\section{Exponential reach through a chain of floating gates}

Electrons added to one floating gate raise the threshold of that cell and, through the capacitances between floating gates, the thresholds of its neighbours along the bit line. In an infinite chain this disturbance falls by the same factor $r$ at each step. Two derivations of this law follow, the first by Fourier transform and the second by ladder reduction and reciprocity.

\subsection{Model and conventions}

Cells are numbered by the integer $m$ along the bit line. Floating gate $m$ has charge $Q_m$ and potential $V_m$. It couples with capacitance $C_x$ to each of the floating gates $m\pm1$, with $C_g$ to its own control gate at voltage $U_m$, and with $C_b$ to conductors held at a fixed potential $V_b$, such as the channel. All capacitances are constant and the same for every cell. The charge on a floating gate is the sum over its capacitors:
\begin{equation}
Q_m = C_x(V_m-V_{m-1})+C_x(V_m-V_{m+1})+C_g(V_m-U_m)+C_b(V_m-V_b).
\label{eq:charge}
\end{equation}
The total node capacitance includes both neighbours,
\begin{equation}
C_t = 2C_x+C_g+C_b ,
\label{eq:ct}
\end{equation}
so $C_t>2C_x$ because $C_g>0$.

A cell is read by sweeping its own control gate while every other control gate stays at a fixed voltage. Its threshold is the value of $U_n$ at which $V_n$ reaches a fixed potential $V^*$, the same for each read of that cell.

Let the charge on cell 0 change by $q$, with all other floating-gate charges unchanged. Cell $n$ is read before and after this change. Write $v_m$ for the difference in $V_m$ between the two threshold conditions, and $u_n$ for the difference in $U_n$, which is the threshold shift of cell $n$. Subtracting \eqref{eq:charge} before the change from \eqref{eq:charge} after it removes $V_b$ and all fixed control-gate voltages:
\begin{equation}
C_t v_m-C_x(v_{m-1}+v_{m+1}) = s_m,\qquad
s_m=q\,\delta_{m0}+C_g u_n\,\delta_{mn}.
\label{eq:diff}
\end{equation}
Here $\delta_{mn}$ is 1 for $m=n$ and 0 otherwise. Both reads end at the same floating-gate potential, hence
\begin{equation}
v_n=0 .
\label{eq:read}
\end{equation}
The quantity $s_m$ is called the source at node $m$. Added electrons have $q<0$.

The result to be derived is
\begin{equation}
u_n=r^{|n|}u_0,\qquad u_0=-\frac{q}{C_g},\qquad
r=\frac{C_t-\sqrt{C_t^2-4C_x^2}}{2C_x}.
\label{eq:result}
\end{equation}
The own shift $u_0$ is that of the cell whose charge changed. Since all cells are alike, $r^{|n|}$ is equally the factor by which a read cell feels a neighbour $n$ places away, relative to that neighbour's own shift.

The number $r$ is the smaller root of
\begin{equation}
C_x z^2-C_t z+C_x=0 .
\label{eq:quad}
\end{equation}
Because $C_t>2C_x$, the two roots are real and distinct. Their sum $C_t/C_x$ is positive and their product is 1, so they are $r$ and $1/r$ with $0<r<1$.

\subsection{First derivation: Fourier transform}

\paragraph{Step 1: response to a unit source.}
Let $G_m$ be the square-summable solution of the chain equation with a unit source at node 0:
\begin{equation}
C_t G_m-C_x(G_{m-1}+G_{m+1})=\delta_{m0}.
\end{equation}
Define $\hat G(k)=\sum_m G_m e^{-ikm}$. A shift of the index by one place multiplies the transform by $e^{\pm ik}$, and the two neighbours together give $2\cos k$. The equation becomes
\begin{equation}
(C_t-2C_x\cos k)\,\hat G(k)=1 .
\label{eq:fourier}
\end{equation}
The bracket is at least $C_t-2C_x>0$, so division is allowed for every real $k$ and the square-summable solution is unique. The inverse transform is
\begin{equation}
G_m=\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{e^{ikm}}{C_t-2C_x\cos k}\,dk .
\label{eq:green}
\end{equation}

\paragraph{Step 2: the integral.}
Take $m\ge0$ and put $z=e^{ik}$, so that $dk=dz/(iz)$ and $2\cos k=z+1/z$. The path becomes the unit circle, traversed anticlockwise:
\begin{equation}
G_m=\frac{1}{2\pi i}\oint\frac{z^m\,dz}{C_t z-C_x z^2-C_x}
=-\frac{1}{2\pi i\,C_x}\oint\frac{z^m\,dz}{(z-r)(z-1/r)} .
\end{equation}
The factorisation uses the roots of \eqref{eq:quad}. The pole at $r$ lies inside the circle and the pole at $1/r$ outside. For $m\ge0$ the numerator adds no pole. The residue theorem gives
\begin{equation}
G_m=-\frac{1}{C_x}\,\frac{r^m}{r-1/r}=\frac{r^m}{C_x(1/r-r)} .
\end{equation}
The difference of the roots of \eqref{eq:quad} is $1/r-r=\sqrt{C_t^2-4C_x^2}/C_x$. The integral \eqref{eq:green} is even in $m$, since the denominator is even in $k$. Therefore, for every integer $m$,
\begin{equation}
G_m=\frac{r^{|m|}}{\sqrt{C_t^2-4C_x^2}} .
\label{eq:greenresult}
\end{equation}

\paragraph{Step 3: from potential to threshold.}
The read problem \eqref{eq:diff} has a source $q$ at node 0 and a source $C_g u_n$ at node $n$. By linearity,
\begin{equation}
v_m=q\,G_m+C_g u_n\,G_{m-n}.
\end{equation}
At the read cell, condition \eqref{eq:read} requires $qG_n+C_g u_n G_0=0$. Hence
\begin{equation}
u_n=-\frac{q}{C_g}\,\frac{G_n}{G_0}=-\frac{q}{C_g}\,r^{|n|} .
\end{equation}
For $n=0$ this is $u_0=-q/C_g$, and the ratio $u_n/u_0$ is $r^{|n|}$, as stated in \eqref{eq:result}. The square root in \eqref{eq:greenresult} cancels because it is a common factor of $G_n$ and $G_0$.

\subsection{Second derivation: ladder reduction and reciprocity}

This route starts from a finite chain with nodes $-M,\dots,M$. The gates at $\pm(M+1)$ are held at fixed potentials, so their potential differences vanish, and each node inside has the same $C_t$. The chain is made infinite at the end. Take $0<n\le M$; negative $n$ follows by reflection.

\paragraph{Step 1: an auxiliary state.}
Consider a second set of potential differences $\varphi_m$ on the same chain. Node $n$ is driven to $\varphi_n\neq0$, while all other nodes have zero source. Start at the left end. Node $-M$ has a fixed gate on its far side, so its balance is
\begin{equation}
C_t\varphi_{-M}=C_x\varphi_{-M+1}.
\end{equation}
Let $\rho_j$ be the ratio of the potential of the $j$th node, counted from the left end, to that of its right neighbour. Then $\rho_1=C_x/C_t$. At the $j$th node, the left neighbour has $\rho_{j-1}$ times the node's own potential. Its balance therefore gives
\begin{equation}
\rho_j=\frac{C_x}{C_t-C_x\rho_{j-1}},\qquad \rho_0=0 .
\label{eq:ladder}
\end{equation}
Everything to the left of a node has thus been reduced to one number. Node 0 is number $M+1$ from the end and node $n-1$ is number $M+n$. Multiplying the ratios between node 0 and node $n$ yields
\begin{equation}
\frac{\varphi_0}{\varphi_n}=\prod_{j=M+1}^{M+n}\rho_j .
\label{eq:product}
\end{equation}

\paragraph{Step 2: reciprocity.}
Let $\sigma_m=C_t\varphi_m-C_x(\varphi_{m-1}+\varphi_{m+1})$ be the sources of the auxiliary state, and let $v_m$, $s_m$ belong to the read problem \eqref{eq:diff} on the finite chain. In the combination
\begin{equation}
\sum_{m=-M}^{M}(\varphi_m s_m-v_m\sigma_m)
\end{equation}
the terms with $C_t$ cancel node by node. The terms with $C_x$ cancel bond by bond: the bond between $m$ and $m+1$ contributes $-C_x(\varphi_m v_{m+1}+\varphi_{m+1}v_m)$ from the first part and the same expression with opposite sign from the second. The bonds to the fixed end gates contribute nothing, because both sets of differences vanish there. Thus
\begin{equation}
\sum_m\varphi_m s_m=\sum_m v_m\sigma_m .
\label{eq:recip}
\end{equation}

On the right-hand side, $\sigma_m$ vanishes except at $m=n$, where $v_n=0$ by the read condition. The right-hand side is therefore zero. On the left-hand side the sources are $q$ at node 0 and $C_g u_n$ at node $n$. What remains is
\begin{equation}
\varphi_0\,q+\varphi_n\,C_g u_n=0,
\qquad\text{so}\qquad
u_n=-\frac{q}{C_g}\prod_{j=M+1}^{M+n}\rho_j .
\label{eq:finite}
\end{equation}

The own shift needs no ladder. If cell 0 itself is read, all $v_m=0$ satisfies \eqref{eq:diff} and \eqref{eq:read} provided that $q+C_g u_0=0$. This gives $u_0=-q/C_g$.

\paragraph{Step 3: the infinite chain.}
Write $\kappa=C_x/C_t<1/2$ and $f(x)=\kappa/(1-\kappa x)$. Equation \eqref{eq:ladder} reads $\rho_j=f(\rho_{j-1})$. On $0\le x\le1$ the function $f$ is positive and increasing. Its fixed points satisfy $\kappa x^2-x+\kappa=0$, which is \eqref{eq:quad} divided by $C_t$, so they are $r$ and $1/r$.

The sequence starts with $\rho_0=0<\rho_1=\kappa$, and since $f$ is increasing, each later term exceeds the one before it. If $\rho_{j-1}<r$, then $\rho_j=f(\rho_{j-1})<f(r)=r$. The sequence is increasing and bounded by $r$, so it converges. Its limit is a fixed point no larger than $r$, and that fixed point is $r$.

For fixed $n$, each of the $n$ factors in \eqref{eq:finite} tends to $r$ as $M\to\infty$. The result is $u_n=r^n u_0$, and reflection replaces $n$ by $|n|$.

\subsection{What each route assumes}

Both routes use the same circuit premises:
\begin{itemize}
\item capacitances are constant and equal from cell to cell;
\item floating gates couple directly to their nearest neighbours in the chain, and each control gate couples to its own floating gate;
\item the threshold condition is a fixed potential $V^*$ of the read floating gate;
\item apart from the change $q$, floating-gate charges are the same in both reads.
\end{itemize}

The Fourier route assumes in addition that the chain is infinite from the outset and that the response is square-summable. The second premise excludes solutions that grow as $r^{-|m|}$. In return, the route yields the potential response \eqref{eq:greenresult} with its absolute size.

The ladder route assumes fixed potentials beyond the two ends, and it takes the limit $M\to\infty$ at fixed $n$. It needs no premise about decay, because the recursion selects the root $r$ by itself. Before the limit it also gives the finite-chain result \eqref{eq:finite}. Since each $\rho_j<r$, the shift ratio there is smaller than $r^n$.

The reading condition sets the size of the shifts. Suppose instead that all control gates are swept together by $u_n$. The source $C_g u_n$ then acts at every node, and by \eqref{eq:fourier} at $k=0$ its effect on each potential is $C_g u_n/(C_t-2C_x)$. Setting the total change at cell $n$ to zero gives
\begin{equation}
u_n^{\mathrm{common}}=-\frac{q}{C_g}(C_t-2C_x)G_n
=-\frac{q}{C_g}\sqrt{\frac{C_t-2C_x}{C_t+2C_x}}\;r^{|n|}.
\label{eq:common}
\end{equation}
The ratio between cells is again $r^{|n|}$, but the own shift is no longer $-q/C_g$. The simple form of $u_0$ in \eqref{eq:result} therefore belongs to a read by the cell's own control gate.

\subsection{A relaxed array}

Take a model array with $C_x/C_t=\kappa$ equal to 0.03. In terms of $\kappa$,
\begin{equation}
r=\frac{1-\sqrt{1-4\kappa^2}}{2\kappa}=\kappa+\kappa^3+2\kappa^5+\cdots .
\end{equation}
This gives $r$ = 0.030027. The fixed-point equation can be written $r=\kappa(1+r^2)$, so the first-neighbour ratio exceeds the bare capacitance ratio by the relative amount $r^2$, here 0.090 per cent.

The plot below shows the first-neighbour ratio $r$ and the bare capacitance ratio $\kappa$, both against $\kappa$. At the model array's $\kappa$ = 0.03, marked by the vertical line, the two curves can hardly be told apart. They separate as the coupling grows, and $r$ rises steeply towards 1 as $\kappa$ approaches 1/2.

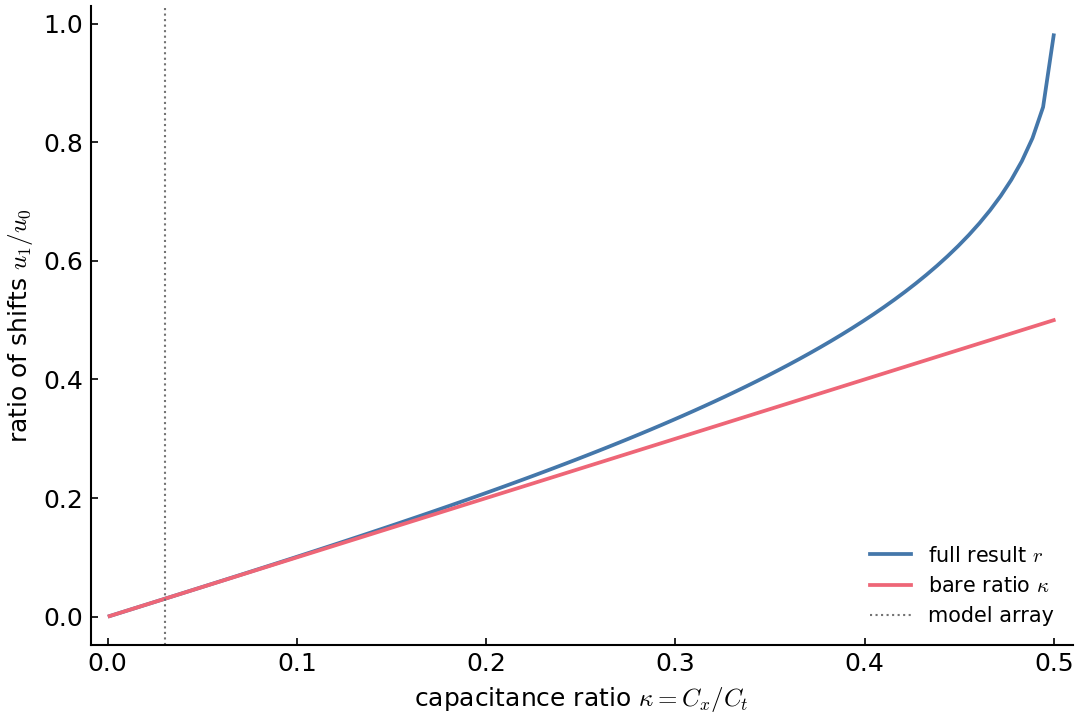

Let the cell whose charge changes have an assumed own shift of 3 V. The shifts at its neighbours on either side are then:

\begin{center}
\begin{tabular}{ccc}
Distance $|n|$ & Ratio $r^{|n|}$ in per cent & Shift in mV \\ \hline
1 & 3.00 & 90.1 \\
2 & 0.0902 & 2.70 \\
3 & 0.00271 & 0.0812
\end{tabular}
\end{center}

The ratio can also be written $r^{|n|}=e^{-|n|/\lambda}$ with $\lambda=-1/\ln r$. For this array $\lambda$ is 0.285 cell pitches, so the disturbance falls by more than a factor $e$ from one cell to the next.

Linearity also gives the sum over many changed cells. If every other cell in the chain receives the same charge change after cell 0 has been verified, the shift of cell 0 is
\begin{equation}
u_{\mathrm{sum}}=2u_0\sum_{n=1}^{\infty}r^n=\frac{2r}{1-r}\,u_0 ,
\end{equation}
where $u_0$ is the own shift of each changed cell. With the assumed own shift this is 186 mV. The two nearest neighbours supply $2r u_0$, or 180 mV. Their share of the sum is $1-r$, here 97.0 per cent, and all more distant cells together supply the remaining fraction $r$.